# Absorption coefficient from a two-junction colour detector

## Statement

Light enters a planar absorber at depth $z=0$. Two junctions lie one above the other. The upper one collects every electron–hole pair generated at $0<z<x$, and the lower one collects every pair generated at $z>x$. Let $R=I_u/I_l$ be the ratio of the upper to the lower photocurrent. For monochromatic light and a semi-infinite absorber, under premises P1–P5 below, the ratio and the absorption coefficient $a$ are related by

$$R=e^{ax}-1,\qquad a=\frac{\ln(1+R)}{x}. \tag{1}$$

The incident power, the front reflectance and the number of pairs generated per photon do not enter.

Three further results accompany (1). In the last two, one premise is changed, and $a_{\rm app}=\ln(1+R)/x$ denotes the apparent coefficient obtained by applying (1) regardless.

**Sensitivity.** To first order, errors $\delta R$ and $\delta x$ change the inferred coefficient by

$$\frac{\delta a}{a}=S\,\frac{\delta R}{R}-\frac{\delta x}{x},\qquad S=\frac{1-e^{-ax}}{ax},\qquad 0<S<1. \tag{2}$$

**Finite thickness.** If the absorber ends at a depth $L>x$ from which no light returns, the apparent coefficient is too large:

$$0<a_{\rm app}-a=\frac1x\ln\frac{1-e^{-aL}}{1-e^{-a(L-x)}}<\frac{1}{x\left[e^{a(L-x)}-1\right]}. \tag{3}$$

**Cross-talk by diffusion.** If the junctions share, by diffusion without recombination, the carriers of a field-free layer of width $w<2x$ centred on $x$, the apparent coefficient is too small:

$$0<a-a_{\rm app}=\frac1x\ln\frac{\sinh u}{u}<\frac{a^2w^2}{24x},\qquad u=\frac{aw}{2}. \tag{4}$$

## Premises and conventions

**P1. Illumination.** The light is steady, has a single vacuum wavelength $\lambda$ and arrives at normal incidence with power $P>0$. The whole beam falls within the area of both junctions. A fraction $\rho<1$ is reflected at the front surface, and the rest enters the absorber.

**P2. Absorption.** The absorber fills $z>0$, is homogeneous and does not scatter, so no light travels back towards the surface. The coefficient $a>0$ is the fraction of the photon flux absorbed per unit length. It refers to intensity rather than field amplitude, and it is independent of depth and of intensity.

**P3. Generation.** An absorbed photon creates on average $\eta>0$ pairs at the depth where it is absorbed. The yield $\eta$ is independent of depth and of intensity.

**P4. Collection.** Every pair generated above the fixed depth $x>0$ is separated by the upper junction, and every deeper pair by the lower junction. No pair is lost by recombination in the bulk or at the surface. Each separated pair drives one elementary charge $q$ through its junction, without multiplication.

**P5. Currents.** $I_u$ and $I_l$ are the magnitudes of the currents through the individual junctions, with the dark currents subtracted.

## Proof of the main result

**Step 1: photons entering the absorber.** Each photon carries the energy $hc/\lambda$, where $h$ is Planck's constant and $c$ the speed of light. By P1 the power passing the surface is $(1-\rho)P$, so photons enter at the rate

$$N_0=\frac{(1-\rho)P\lambda}{hc}.$$

**Step 2: attenuation.** Let $N(z)$ be the number of photons crossing the plane at depth $z$ per unit time. By P2 a slice of thickness $dz$ removes $aN\,dz$ of them and returns none. Hence

$$\frac{dN}{dz}=-aN,\qquad N(0)=N_0.$$

Since $a$ is constant, the solution is the Beer–Lambert law, $N(z)=N_0e^{-az}$.

**Step 3: generation profile.** Photons are absorbed at the rate $-dN/dz$ per unit depth. By P3 the number of pairs generated per unit time and unit depth, summed over the beam cross-section, is

$$g(z)=-\eta\frac{dN}{dz}=\eta N_0\,a\,e^{-az}. \tag{5}$$

**Step 4: the two currents.** By P4 and P5 each photocurrent is $q$ times the integral of $g$ over the region its junction collects. Define

$$I_0=q\eta N_0=\frac{q\eta(1-\rho)P\lambda}{hc}. \tag{6}$$

An antiderivative of $ae^{-az}$ is $-e^{-az}$, which vanishes as $z\to\infty$ because $a>0$. Therefore

$$I_u=q\int_0^x g\,dz=I_0\left(1-e^{-ax}\right),\qquad I_l=q\int_x^\infty g\,dz=I_0\,e^{-ax}. \tag{7}$$

The sum of the two currents is $I_0$.

**Step 5: the ratio.** The quantities $P$, $\rho$ and $\eta$ enter (7) through the common factor $I_0$, which is positive and cancels on division:

$$R=\frac{1-e^{-ax}}{e^{-ax}}=e^{ax}-1.$$

**Step 6: inversion.** Adding one gives $1+R=e^{ax}$. Taking the natural logarithm and dividing by $x$ gives $a=\ln(1+R)/x$, which completes the proof of (1).

As $a$ runs from zero to infinity, $e^{ax}-1$ rises strictly from zero to infinity. Each positive ratio thus corresponds to one value of $a$. The currents are equal when $ax=\ln 2$. The lower junction's share of the total current, $1/(1+R)=e^{-ax}$, equals $N(x)/N_0$, the internal transmittance of the upper layer.

## Proof of the sensitivity formula

From (1), $\ln a=\ln[\ln(1+R)]-\ln x$. Its differential is

$$\frac{\delta a}{a}=\frac{R}{(1+R)\ln(1+R)}\,\frac{\delta R}{R}-\frac{\delta x}{x}.$$

Substituting $R/(1+R)=1-e^{-ax}$ and $\ln(1+R)=ax$ gives the factor $S$ of (2). This factor can be written $S=\int_0^1e^{-axt}\,dt$. The integrand lies between zero and one for $t>0$, so $0<S<1$.

Because $\delta R/R=\delta I_u/I_u-\delta I_l/I_l$, equal relative errors in the two current readings, $\delta I_u/I_u=\delta I_l/I_l$, cancel. A relative error in $x$ passes into $a$ with equal size and opposite sign.

## Proof of the finite-thickness formula

Change P2 so that the absorber ends at $z=L$ and light reaching that depth leaves without returning. The profile (5) still holds for $z<L$, and $I_u$ is unchanged. The integral for the lower current now stops at $L$:

$$I_l=I_0\left(e^{-ax}-e^{-aL}\right),\qquad I_u+I_l=I_0\left(1-e^{-aL}\right).$$

It follows that

$$1+R=\frac{I_u+I_l}{I_l}=e^{ax}\,\frac{1-e^{-aL}}{1-e^{-a(L-x)}}.$$

The logarithm of this expression, divided by $x$, gives the equality in (3). The last fraction exceeds one because $L>L-x$, which proves the lower bound.

For the upper bound, the same fraction is smaller than $s=1/[1-e^{-a(L-x)}]$, since its numerator is below one. The inequality $\ln s<s-1$ for $s>1$, with $s-1=1/[e^{a(L-x)}-1]$, completes (3).

The factor $I_0$ cancels here too, so the ratio remains independent of power and front reflectance. At fixed $a$ the error vanishes as $L\to\infty$. At fixed $L$ and $a\to0$, the ratio tends to $x/(L-x)$, the ratio of the two layer thicknesses.

## Proof of the cross-talk formula

Restore the semi-infinite absorber and change P4 as follows. A neutral, field-free layer extends from $z_1=x-w/2>0$ to $z_2=x+w/2$. Pairs generated above $z_1$ go to the upper junction, and pairs generated below $z_2$ go to the lower one. Inside the layer the minority carriers are at low injection and diffuse with a constant coefficient $D$ without recombining. The adjoining junction removes each carrier that reaches an edge.

Let $n(z)$ be the number of excess minority carriers per unit depth. In the steady state, Fick's law and conservation of carriers give

$$D\,n''+g=0,\qquad n(z_1)=n(z_2)=0.$$

Multiply the equation by $z-z_1$ and integrate across the layer. Integration by parts, with the boundary values of $n$, gives

$$\int_{z_1}^{z_2}(z-z_1)\,D\,n''\,dz=wD\,n'(z_2)-D\,[n(z_2)-n(z_1)]=wD\,n'(z_2).$$

The rate at which carriers diffuse into the lower junction is therefore

$$-D\,n'(z_2)=\int_{z_1}^{z_2}\frac{z-z_1}{w}\,g(z)\,dz.$$

Add the pairs generated below $z_2$ and insert (5):

$$I_l=I_0\left[\int_{z_1}^{z_2}\frac{z-z_1}{w}\,a\,e^{-az}\,dz+e^{-az_2}\right].$$

A second integration by parts produces the boundary term $-e^{-az_2}$, which cancels the last term in the bracket. What remains is

$$I_l=\frac{I_0}{w}\int_{z_1}^{z_2}e^{-az}\,dz=I_0\,e^{-ax}\,\frac{\sinh u}{u}.$$

No carrier is lost, so $I_u+I_l=I_0$ and $1+R=e^{ax}\,u/\sinh u$. The logarithm, divided by $x$, gives the equality in (4).

The bounds follow from the series

$$\frac{\sinh u}{u}=\sum_{k=0}^{\infty}\frac{u^{2k}}{(2k+1)!}.$$

Its first term is one and the others are positive, so the sum exceeds one: diffusion makes a net transfer of current from the upper junction to the lower one.

In passing from $k-1$ to $k$, the factorial $(2k+1)!$ gains the factor $2k(2k+1)$, which equals $6k$ for $k=1$ and exceeds it for $k\ge2$. Hence $(2k+1)!\ge6^k\,k!$, strictly for $k\ge2$. Term-by-term comparison with the exponential series gives $\sinh u/u<e^{u^2/6}$. Since $u^2/6=a^2w^2/4!=a^2w^2/24$, the upper bound in (4) follows.

## Numerical illustration

Laser light of wavelength 450 nm falls on a model silicon stack that obeys P1–P5 and is divided at a depth of 0.5 µm. The photon energy is 2.76 eV. It exceeds the band gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), so one photon carries enough energy to create a pair.

Take made-up readings of 70 nA for the upper photocurrent and 28 nA for the lower one. The results below belong to this model stack and are not measured properties of silicon. Equations (1) and (2) give:

| Quantity | Value |
|---|---|
| Current ratio $R$ | 2.50 |
| Optical depth of the upper layer, $ax=\ln(1+R)$ | 1.25 |
| Absorption coefficient $a$ | 2.51 × 10⁴ cm⁻¹ |
| Absorption length $1/a$ | 0.399 µm |
| Upper share of the current, $R/(1+R)$ | 71.4 % |
| Sensitivity factor $S$ | 0.570 |

With an assumed yield of 1 pair per photon and an assumed reflectance of 0.3, equation (6) puts the incident power at 386 nW. Doubling this power and raising the reflectance to an assumed 0.5 changes the currents (7) to 100 nA and 40 nA. Their ratio is again 2.50, and the inferred coefficient is the same.

If an absorber with this coefficient ended at an assumed depth of 3 µm, equation (3) would put the apparent coefficient too high by 0.109 %, within its bound of 0.152 %. If instead the junctions shared a field-free layer of assumed width 0.2 µm, equation (4) would put it too low by 0.833 %, within its bound of 0.835 %.

The coefficient $a$ is varied in the figure, which shows the relative errors from (3) and (4) and their bounds at fixed $x$ = 0.5 µm, $L$ = 3 µm and $w$ = 0.2 µm. The finite-thickness error is large for weak absorption and falls steeply as $a$ rises, whereas the cross-talk error grows almost in proportion to $a$ and practically coincides with its bound. The two curves cross below the example's 2.51 × 10⁴ cm⁻¹, so cross-talk gives the larger error there.

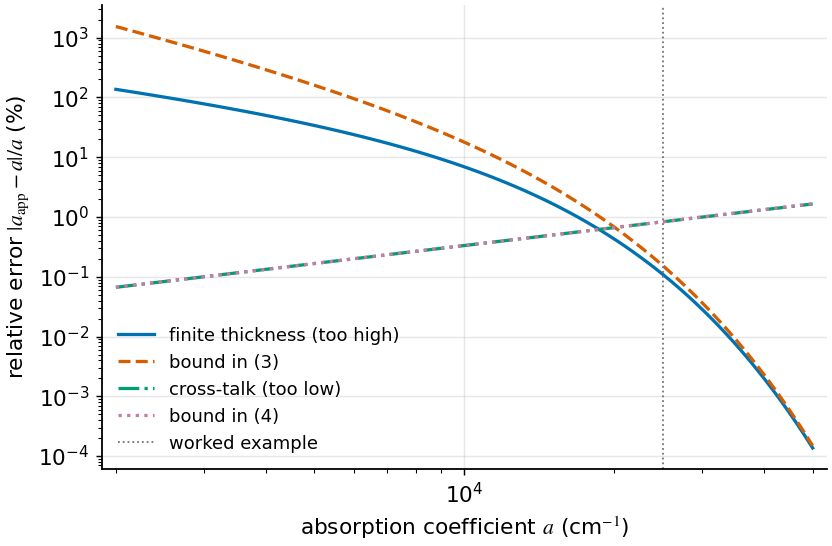

